# Conversion of a silica nanofibre to alumina: response of the conversion time

## Question

A long amorphous SiO$_2$ nanofibre of initial radius $R_0=$ 10 nm is exposed to trimethylaluminium vapour at 573 K. It converts from the outside inwards by

$$3\,\mathrm{SiO_2}+4\,\mathrm{Al(CH_3)_3}\rightarrow 2\,\mathrm{Al_2O_3}+3\,\mathrm{Si(CH_3)_4}.$$

The model fibre has these assumed parameters:

- core density of SiO$_2$ formula units, $n=$ 2.2 × 10²² cm$^{-3}$
- reactant concentration just inside the outer surface, $C=$ 10¹⁹ cm$^{-3}$
- reactant diffusivity in the alumina shell, $D=$ 10⁻¹² cm$^2$/s
- volume of shell formed per volume of core consumed, $Z=$ 0.8

**(a)** Derive the time needed to leave a fraction $u$ of the initial core cross-section.

For each change below, predict the sign and size of the response by reasoning, then calculate it. All parameters not named keep their reference values.

**(b)** The initial radius is raised to 12 nm. How does the time for full conversion respond?

**(c)** The concentration $C$ is doubled. The exposure lasts as long as the reference fibre needs to convert half its core. How does the converted fraction respond?

**(d)** The volume ratio is raised to an assumed $Z=$ 1.2. How do the times for full conversion and for an early stage, $u=$ 0.9, respond?

**(e)** The temperature is raised to 593 K. The diffusivity follows an Arrhenius law with an assumed activation energy $E=$ 0.8 eV, and $C$ stays fixed. How does the time for full conversion respond?

## Solution

### (a) The conversion law

**Premises.** The fibre keeps its length, so the whole volume change appears in the cross-section. The core boundary is sharp and the reaction there is fast, so the reactant concentration is zero at the core. At the outer surface it is $C$. The by-product leaves without hindering the reactant. The concentration profile in the shell is quasi-steady, and transport of dissolved reactant by the moving shell is dropped.

**Geometry.** Let $r_c$ be the core radius and $u=r_c^2/R_0^2$. The consumed core area $\pi R_0^2(1-u)$ becomes a shell area $Z\pi R_0^2(1-u)$. The outer radius $R$ therefore obeys

$$\frac{R^2}{R_0^2}=w,\qquad w=u+Z(1-u)=Z+(1-Z)u .$$

**Supply.** The steady radial profile is $c(r)=C\ln(r/r_c)/\ln(R/r_c)$. The inward flow of reactant per fibre length is

$$J=2\pi rD\frac{dc}{dr}=\frac{2\pi DC}{\ln(R/r_c)}=\frac{4\pi DC}{\ln(w/u)} .$$

**Demand.** The reaction uses four reactant molecules for three SiO$_2$ units. The number needed per core volume is thus $N=4n/3=$ 2.93 × 10²² cm$^{-3}$. Equating demand and supply gives

$$-N\pi R_0^2\frac{du}{dt}=\frac{4\pi DC}{\ln(w/u)} .$$

**Integration.** Start from $u=1$ at $t=0$ and define

$$\tau=\frac{NR_0^2}{4DC},\qquad G(u,Z)=\int_u^1\ln\frac{Z+(1-Z)s}{s}\,ds .$$

Then $t=\tau G$. The two logarithms integrate separately:

$$\int_u^1\ln[Z+(1-Z)s]\,ds=\frac{w\ln w}{Z-1}-(1-u),$$

$$-\int_u^1\ln s\,ds=u\ln u+(1-u).$$

The terms $\pm(1-u)$ cancel, which leaves

$$\boxed{u\ln u+\frac{w\ln w}{Z-1}=\frac{4DCt}{NR_0^2}}$$

For $Z\to1$ the second term on the left tends to $1-u$. For full conversion, $u\to0$ and $w\to Z$, so

$$t_{\rm full}=\frac{NR_0^2}{4DC}\,\frac{Z\ln Z}{Z-1}.$$

The reference fibre has $\tau=$ 733 s and $t_{\rm full}=$ 655 s. Its final radius is $R_0\sqrt Z=$ 8.94 nm.

**Size of the dropped terms.** The shell holds less than $CZ\pi R_0^2(1-u)$ of dissolved reactant per length, while $N\pi R_0^2(1-u)$ has been consumed. The ratio of stored to consumed reactant is therefore below $ZC/N$. Conservation of shell volume gives $2\pi rv=(Z-1)\pi R_0^2(-du/dt)$ for the outward shell velocity $v$. The flow carried by this motion is then at most $|Z-1|C/N$ of the flow consumed at the core. Over all the cases treated here, $ZC/N$ is at most 5.45 × 10⁻⁴.

### (b) Larger radius

**Reasoning.** Compare the two fibres at equal $u$. The ratio $R/r_c=\sqrt{w/u}$ is the same in both, so the flow $J$ per length is the same. The amount of reactant needed per length grows as $R_0^2$. The time must therefore rise as the square of the radius. For a small relative change, the relative response is twice as large.

**Calculation.**

$$\frac{t_{\rm full}'}{t_{\rm full}}=\left(\frac{R_0'}{R_0}\right)^2$$

The factor is 1.44, and the time rises from 655 s to 943 s, an increase of 44 %.

### (c) Doubled concentration at fixed exposure

**Reasoning.** Doubling $C$ halves $\tau$, so the fixed exposure now corresponds to twice the value of $G$. Let $x=1-u$ be the converted fraction. Since $G$ increases with $x$, the converted fraction rises.

To bound the rise, write

$$\frac{dG}{dx}=g(x)=\ln[1-(1-Z)x]-\ln(1-x),$$

$$g''(x)=\frac{1}{(1-x)^2}-\frac{(1-Z)^2}{[1-(1-Z)x]^2}.$$

For $0<Z<1$ one has $(1-Z)(1-x)<1-(1-Z)x$, so $g''>0$. With $g(0)=0$, this convexity gives $g(\lambda s)>\lambda g(s)$ for $\lambda>1$ and $s>0$. Hence, as long as $\lambda x\le1$,

$$G(\lambda x)=\lambda\int_0^x g(\lambda s)\,ds>\lambda^2G(x),$$

where $G$ is written as a function of the converted fraction. Growth of $x$ by $\sqrt2$ would need more than twice the original $G$. The converted fraction must therefore grow by a factor between 1 and $\sqrt2$.

**Calculation.** The reference exposure is $t=\tau G(1/2,Z)=$ 93.5 s, with $G(1/2,Z)=$ 0.128. The new core fraction $u'$ solves

$$G(u',Z)=2\,G(1/2,Z).$$

The root is $u'=$ 0.332. The converted fraction rises from $1/2$ to 0.668, a factor of 1.34. This lies below $\sqrt2=$ 1.41, as predicted.

### (d) Larger volume ratio

**Reasoning.** The ratio in the shell resistance can be written

$$\frac wu=1+Zy,\qquad y=\frac{1-u}{u}.$$

A larger $Z$ raises $\ln(1+Zy)$ at every stage with $u<1$. The reactant must cross a thicker shell, and both times rise.

The logarithm is concave in $Z$ and vanishes at $Z=0$. For $Z'>Z$ it follows that

$$\ln(1+Z'y)<\frac{Z'}{Z}\ln(1+Zy).$$

Integration over $u$ preserves this inequality, so both time factors lie between 1 and $Z'/Z=$ 1.50.

The early response comes close to the upper bound. For small $x=1-u$, $\ln(w/u)\approx Zx$, hence $G\approx Zx^2/2$ and the time is proportional to $Z$. Near the end $y$ is large and $\ln(1+Zy)\approx\ln y+\ln Z$. There $Z$ adds a constant to a growing logarithm, and the relative response of the resistance fades. Full conversion should therefore respond less than the early stage.

**Calculation.** The prefactor $\tau$ is unchanged, because $N$ counts reactant per volume of core. The ratio of times equals the ratio of the $G$ values.

| Stage | Time at $Z=$ 0.8 (s) | Time at $Z=$ 1.2 (s) | Factor |
|---|---:|---:|---:|
| Early, $u=$ 0.9 | 3.06 | 4.52 | 1.48 |
| Full conversion | 655 | 802 | 1.23 |

The time for full conversion rises by 22.6 %, and the early time by 48.0 %. Both signs and the order of the two responses agree with the prediction.

The converted fraction $1-u$ is the horizontal axis of the plot, and the curve gives the factor by which the time to reach it grows when $Z$ is raised from 0.8 to 1.2, with $R_0$, $C$, $D$ and $N$ held at their reference values. The factor starts close to the upper bound $Z'/Z=$ 1.50 and falls steadily towards 1.23 at full conversion.

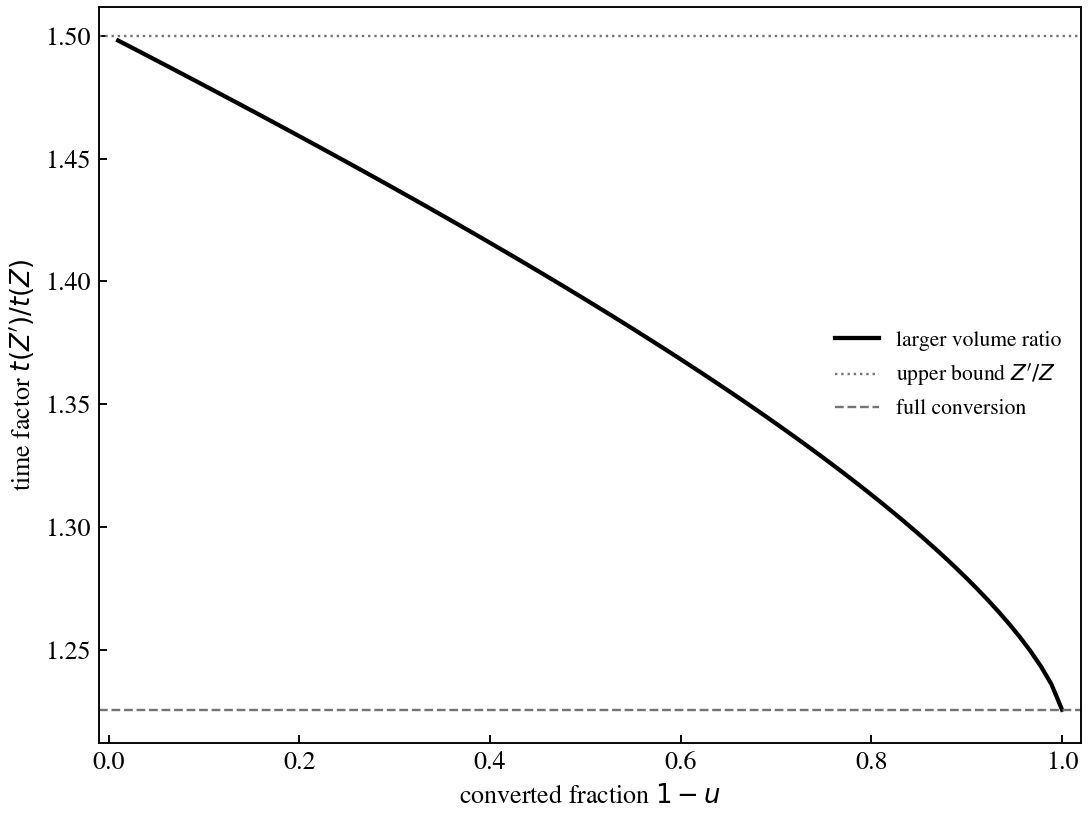

### (e) Higher temperature

**Reasoning.** A higher temperature raises $D$, while the geometry and the amount of reactant needed stay the same. The time falls as $1/D$. The Arrhenius law gives the local slope

$$\frac{d\ln t_{\rm full}}{dT}=-\frac{E}{k_BT^2}.$$

With the slope at 573 K, a rise of 20 K gives an estimated factor $\exp[-E(T'-T)/(k_BT^2)]=$ 0.568. The magnitude of the slope decreases as $T$ rises, so the true factor lies somewhat above this estimate and below 1.

**Calculation.**

$$\frac{t_{\rm full}'}{t_{\rm full}}=\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T'}\right)\right]$$

The factor is 0.579. The time falls from 655 s to 379 s, a decrease of 42.1 %.

## Summary of responses

| Change | Quantity | Sign | Factor |
|---|---|:---:|---:|
| $R_0$: 10 nm to 12 nm | time for full conversion | + | 1.44 |
| $C$ doubled | converted fraction at fixed exposure | + | 1.34 |
| $Z$: 0.8 to 1.2 | time to $u=$ 0.9 | + | 1.48 |
| $Z$: 0.8 to 1.2 | time for full conversion | + | 1.23 |
| $T$: 573 K to 593 K | time for full conversion | − | 0.579 |

These values belong to the model fibre with the assumed parameters. The radius factor depends on neither $D$, $C$, $N$ nor $Z$, since all four cancel in the ratio of times.